# Determinants from one initial-value problem, and the prefactor of a phase slip

**Conventions.** I write $H=-d^2/dx^2+V$ on $[0,L]$ with $V$ real and continuous. Lengths are measured in a fixed unit, so eigenvalues $\lambda_n$ are pure numbers. If all $\lambda_n>0$, then $\zeta(s)=\sum_n\lambda_n^{-s}$ for $\mathrm{Re}\,s>1/2$, continued to $s=0$, and $\det H=e^{-\zeta'(0)}$. Dirichlet ends mean that functions vanish at both ends. The function $y$ solves $Hy=0$ with $y(0)=0$, $y'(0)=1$.

## Problem 1. The free operator

Find $\zeta(0)$ and $\det H$ for $V=0$ with Dirichlet ends.

**Solution.** The eigenvalues are $(n\pi/L)^2$, $n=1,2,\dots$, so with the Riemann function $\zeta_R$

$$\zeta(s)=\left(\frac{L}{\pi}\right)^{2s}\zeta_R(2s).$$

I insert $\zeta_R(0)=-\tfrac12$ and $\zeta_R'(0)=-\tfrac12\ln 2\pi$:

$$\zeta(0)=-\tfrac12,\qquad \zeta'(0)=-\ln\frac{L}{\pi}-\ln 2\pi=-\ln 2L .$$

Hence $\det H=2L$. Here $y(x)=x$, so this is $2y(L)$.

The value of $\zeta(0)$ fixes the response to a change of unit. Multiplying every eigenvalue by $c>0$ turns $\zeta(s)$ into $c^{-s}\zeta(s)$, and the determinant gains the factor $c^{\zeta(0)}=c^{-1/2}$. With $c$ a squared length, this is how a length such as $2L$ becomes a pure number.

## Problem 2. Switching on the potential

Let $H$ have positive Dirichlet eigenvalues. Show that $\zeta(0)=-\tfrac12$ and $\det H=2y(L)$.

**Solution.** I take $H_g=-d^2/dx^2+gV$ with $0\le g\le1$. Since $H_g=(1-g)H_0+gH_1$ and both parts are positive, no eigenvalue reaches zero on the way. The eigenvalues are simple, and first-order perturbation theory gives $\lambda_n'(g)=\langle\varphi_n,V\varphi_n\rangle$ for normalised eigenfunctions. Therefore

$$\zeta_g(s)-\zeta_0(s)=-s\int_0^g dg'\sum_n\lambda_n(g')^{-s-1}\lambda_n'(g').$$

The $\lambda_n'$ are bounded by $\max|V|$ and $\lambda_n$ grows as $n^2$, so the sum converges for $\mathrm{Re}\,s>-\tfrac12$. The formula thus continues $\zeta_g$ to $s=0$. The factor $s$ gives $\zeta_g(0)=\zeta_0(0)=-\tfrac12$, and the derivative at $s=0$ gives

$$\ln\frac{\det H_g}{\det H_0}=\int_0^g dg'\sum_n\frac{\lambda_n'}{\lambda_n}=\sum_n\ln\frac{\lambda_n(g)}{\lambda_n(0)} .$$

So a ratio of these determinants is the ordinary convergent product of eigenvalue ratios.

Now I evaluate the sum with the Green's function. Let $w$ solve $H_gw=0$ with $w(L)=0$, $w'(L)=-1$. The Wronskian $y'w-yw'$ is constant and equals $y(L)$ at $x=L$, so $G(x,x)=y(x)w(x)/y(L)$ and

$$\sum_n\frac{\lambda_n'}{\lambda_n}=\int_0^L V(x)\,G(x,x)\,dx=\frac{1}{y(L)}\int_0^L V\,y\,w\,dx .$$

Differentiating $H_gy=0$ with respect to $g$ gives $H_g\dot y=-Vy$, with $\dot y(0)=\dot y'(0)=0$. I multiply by $w$ and integrate by parts twice:

$$-\int_0^L Vyw\,dx=\big[w'\dot y-w\dot y'\big]_0^L=-\dot y(L).$$

The sum is therefore $\dot y(L)/y(L)$, and $\ln\det H_g$ and $\ln y(L)$ have the same $g$-derivative. Their difference is $\ln2$ at $g=0$ by Problem 1. Hence

$$\boxed{\det H=e^{-\zeta'(0)}=2\,y(L)}$$

## Problem 3. Constant potential, Dirichlet and periodic

Evaluate the determinant for $V=\omega^2$ with $\omega>0$, for both kinds of ends.

**Solution.** With Dirichlet ends $y(x)=\sinh(\omega x)/\omega$, so

$$\det{}_{D}=\frac{2\sinh\omega L}{\omega}.$$

With periodic ends the eigenvalues are $\omega^2+(2\pi n/L)^2$ for all integers $n$. The term $n=0$ gives $\omega^2$. The terms $n\ge1$ form the Dirichlet spectrum of a segment of length $L/2$, and the terms $n\le-1$ repeat it. The zeta functions add:

$$\zeta_{P}(s)=\omega^{-2s}+2\,\zeta_{D}(s)\big|_{L/2},\qquad \zeta_P(0)=1-1=0,$$

$$\det{}_{P}=\omega^2\left[\frac{2\sinh(\omega L/2)}{\omega}\right]^2=4\sinh^2\frac{\omega L}{2}.$$

Since $\zeta_P(0)=0$, the periodic determinant does not depend on the unit of length.

## Problem 4. Eigenvalues that are not positive

A saddle point has a negative eigenvalue. Extend the Dirichlet formula to that case.

**Solution.** Let the first $N$ eigenvalues be non-positive. I define $\det H$ as their product times $e^{-\zeta_{>N}'(0)}$, where $\zeta_{>N}$ contains the remaining ones. For large $\mu$ the operator $H+\mu$ is positive. Splitting off $N$ terms of its zeta function gives

$$2y_\mu(L)=\prod_{n\le N}(\lambda_n+\mu)\;e^{-\zeta_{>N}'(0;\mu)},$$

where $y_\mu$ belongs to $H+\mu$. Both sides are analytic in $\mu$ along the real axis down to $\mu=0$. The identity holds there too, so $\det H=2y(L)$ with its sign.

## Problem 5. The saddle of a superconducting wire

I model a thin superconducting wire by a complex order parameter $\psi(s)$, scaled to modulus 1 in the uniform state, with $s=x/b$ and a core length $b$. The free energy above that of the uniform state is

$$F=J\int ds\left[|\psi'|^2+(1-|\psi|^2)^2\right].$$

Find the barrier set by $\psi=\tanh s$, the operators of small fluctuations about it, and the determinant of the phase part.

**Solution.** The function $f=\tanh s$ satisfies $f''=-2f(1-f^2)$, which makes $F$ stationary. Both terms of the integrand equal $\mathrm{sech}^4s$, so

$$\Delta F=2J\int_{-\infty}^{\infty}\mathrm{sech}^4s\,ds=\frac{8J}{3}.$$

With $\psi=f+u+iv$ and $u,v$ real, the second-order part of $F$ is $J\left[\langle u,H_uu\rangle+\langle v,H_vv\rangle\right]$, where

$$H_u=-\frac{d^2}{ds^2}+4-6\,\mathrm{sech}^2s,\qquad H_v=-\frac{d^2}{ds^2}-2\,\mathrm{sech}^2s .$$

About the uniform state the same expansion gives $H_u^0=-d^2/ds^2+4$ and $H_v^0=-d^2/ds^2$.

I put Dirichlet ends at $s=-l_1$ and $s=l_2$, so the core may sit anywhere in a segment of length $\ell=l_1+l_2$. Two solutions of $H_vy=0$ are $\tanh s$ and $1-s\tanh s$. The combination with $y(-l_1)=0$, $y'(-l_1)=1$ has, with $t_i=\tanh l_i$,

$$y(l_2)=t_1+t_2-t_1t_2\,\ell .$$

The free solution ends at $\ell$. Hence

$$\frac{\det H_v}{\det H_v^0}=\frac{t_1+t_2}{\ell}-t_1t_2\;\longrightarrow\;-1\qquad(l_1,l_2\to\infty).$$

The negative sign means an odd number of negative eigenvalues. Two or more would give $y$ at least three zeros on the segment, counting the end. By Sturm separation $\tanh s$ would then have at least two zeros, but it has one. So there is one unstable mode. On the infinite line it is $\mathrm{sech}\,s$, with $H_v\,\mathrm{sech}\,s=-\mathrm{sech}\,s$ and eigenvalue $-1$.

The segment length $\ell$ is varied in the plot of $\det H_v/\det H_v^0$, with the core held at the fraction $l_1/\ell=1/2$ or $1/10$ of the segment. The ratio is positive for short segments and changes sign where the unstable mode appears, at $\ell=$ 2.40 for the centred core and at a larger $\ell$ for the other. Both curves then approach the common limit $-1$.

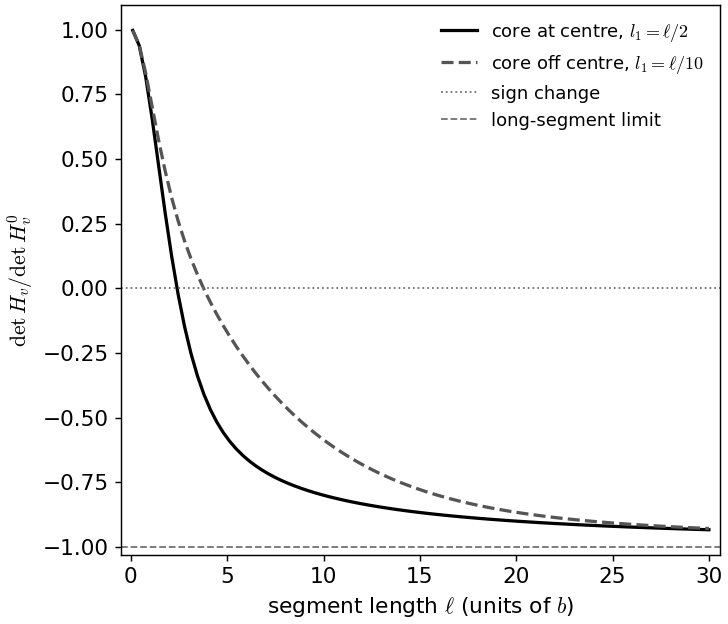

## Problem 6. Taking out the translation mode

On the line $H_u$ has the zero mode $f'=\mathrm{sech}^2s$, because the core can be shifted. Find the determinant ratio with this mode removed.

**Solution.** I add $\mu$ to both operators and set $\kappa=\sqrt{4+\mu}$. The equation $(H_u+\mu)\varphi=0$ has the solutions

$$\varphi_\pm(s)=e^{\pm\kappa s}\left(\kappa^2-1\mp3\kappa\tanh s+3\tanh^2s\right),$$

with the Wronskian $\varphi_+'\varphi_--\varphi_+\varphi_-'=2\kappa(\kappa^2-1)(\kappa^2-4)$. The solution that starts at $-l_1$ with slope 1 ends at

$$y_\mu(l_2)=\frac{\varphi_+(l_2)\varphi_-(-l_1)-\varphi_-(l_2)\varphi_+(-l_1)}{2\kappa(\kappa^2-1)(\kappa^2-4)} .$$

For a long segment the first product tends to $e^{\kappa\ell}(\kappa-1)^2(\kappa-2)^2$ and dominates. The free solution ends at $\sinh(\kappa\ell)/\kappa$. The ratio is therefore

$$\frac{\det(H_u+\mu)}{\det(H_u^0+\mu)}\to\frac{(\kappa-1)(\kappa-2)}{(\kappa+1)(\kappa+2)} .$$

On a finite segment the lowest eigenvalue is some $\epsilon$ that tends to 0 as the segment grows. I divide the ratio by $\mu+\epsilon$. The quotient is analytic in a disc $|\mu|\le r<3$ and converges on its rim, so by the maximum principle it converges at the centre as well. With $\kappa-2\approx\mu/4$,

$$\frac{\det{}'H_u}{\det H_u^0}=\lim_{\mu\to0}\frac1\mu\,\frac{(\kappa-1)(\kappa-2)}{(\kappa+1)(\kappa+2)}=\frac{1}{3\cdot4}\cdot\frac14=\frac1{48}.$$

The prime marks the missing eigenvalue.

## Problem 7. The state from which the slip starts

The saddle has opposite signs at its two ends, so the end phases differ by $\pi$. The starting state with these end phases is twisted. Show that in the long-wire limit it may be replaced by the uniform state.

**Solution.** The twisted state is $\rho e^{iqs}$ with $q=\pi/\ell$, and stationarity gives $\rho^2=1-q^2/2$. Its energy $J\ell(q^2-q^4/4)$ tends to 0 as $\ell\to\infty$, and $\rho\to1$.

For fluctuations $e^{iqs}(\rho+a+ib_1)$ with Dirichlet ends, the second-order energy is

$$J\int ds\left[a'^2+(b_1'+2qa)^2+k^2a^2\right],\qquad k^2=4-6q^2,$$

which is positive for $k^2>0$. I use Forman's matrix form of the theorem: for Dirichlet operators $-d^2/ds^2+V$ with real symmetric matrix $V$, the determinant ratio is the ratio of the $\det Y(\ell)$, where $Y(0)=0$ and $Y'(0)=1$. The rotation by $qs$ brings the present operator to that form and leaves $\det Y(\ell)$ unchanged. The equations

$$a''=(k^2+4q^2)a+2qb_1',\qquad b_1''=-2qa'$$

integrate in closed form and give

$$\det Y(\ell)=\frac{\ell\sinh k\ell}{k}\left(1+\frac{4q^2}{k^2}\right)-\frac{8q^2}{k^4}(\cosh k\ell-1).$$

The uniform state gives $\ell\sinh(2\ell)/2$. Since $q=\pi/\ell$, both $q$ and $(k-2)\ell$ tend to 0, and the ratio tends to 1. The uniform determinants therefore serve as the reference.

## Problem 8. The phase-slip prefactor

Let the order parameter relax by $\tau\,\partial_t\psi=\psi''+2(1-|\psi|^2)\psi$ plus thermal white noise that obeys detailed balance. Find the rate per length of phase slips in one direction, in the long-wire limit and with Gaussian fluctuations about both states.

**Solution.** Langer's formula for such dynamics is $\Gamma=(\gamma_+/2\pi)\,Z_s/Z_0$. Here $\gamma_+$ is the growth rate of the unstable mode, $Z_0$ is the Gaussian integral about the starting state, and $Z_s$ is the one about the saddle with the negative eigenvalue replaced by its modulus. Linearised, the motion is $\tau\,\partial_tv=-H_vv$, so Problem 5 gives $\gamma_+=1/\tau$.

A normalised mode with amplitude $c$ costs $J\lambda c^2$ and contributes $\sqrt{\pi k_BT/(J\lambda)}$. The translation mode has no such factor. A shift $ds_0$ of the core changes its amplitude by $\|f'\|\,ds_0$ with $\|f'\|^2=\int\mathrm{sech}^4s\,ds=4/3$, and $s_0$ ranges over $L/b$, where $L$ is now the wire length. Thus

$$\frac{Z_s}{Z_0}=\frac Lb\sqrt{\frac43}\,\sqrt{\frac{J}{\pi k_BT}}\left[\frac{\det H_u^0}{\det{}'H_u}\left|\frac{\det H_v^0}{\det H_v}\right|\right]^{1/2}e^{-\Delta F/k_BT}.$$

The bracket is $48\cdot1$. With $J=3\Delta F/8$ I obtain

$$\boxed{\frac{\Gamma}{L}=\frac{1}{b\,\tau}\sqrt{\frac{6\,\Delta F}{\pi^3k_BT}}\;e^{-\Delta F/k_BT}}$$

For numbers I take a model wire at 1 K with an assumed core length $b$ of 150 nm, an assumed relaxation time $\tau$ of 10 ps and an assumed barrier $\Delta F$ of 1 meV. The results are the model's.

| Quantity | Value |
|---|---|
| $\Delta F/k_BT$ | 11.6 |
| determinant factor $\sqrt{48}$ | 6.93 |
| prefactor per length, in 1/(s cm) | 9.99 × 10¹⁵ |
| rate per length, in 1/(s cm) | 9.12 × 10¹⁰ |

The barrier exceeds ten times $k_BT$. The two determinant ratios enter the prefactor through $\sqrt{48}$, so setting both moduli to 1 would lower it by the factor 6.93.